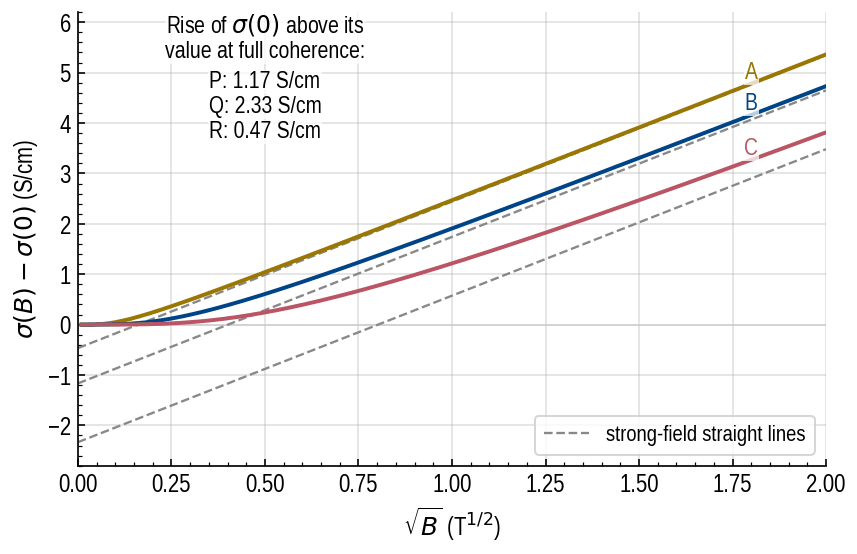

**Prediction: make the phase-coherence time of sample B four times longer and change nothing else.**

The curves are calculated for weak localization in a bulk disordered metal without spin-orbit scattering; only the coherence time differs between them. Electron waves running round closed loops in opposite senses interfere and lower the conductivity $\sigma$. Lost coherence weakens this interference in the longest loops, and so does a magnetic field $B$.

Follow B's dashed line back to the left axis. Its depth below zero matches one entry in the list P, Q, R. That entry is conductivity which lost coherence has already restored at zero field, so the field can't restore it again.

This depth varies as the inverse coherence length, which grows as the square root of the coherence time. Fourfold time therefore halves the depth. The new dashed line should keep its slope and cross zero near $\sqrt B = 0.2\ \mathrm{T}^{1/2}$, half of B's present crossing. The new solid curve should run between B and A, much closer to A.

A second experiment, with no magnet, should agree: $\sigma(0)$ must fall by half of the entry you matched. If cooling lengthens the coherence time, other temperature-dependent contributions to $\sigma(0)$ must be subtracted first.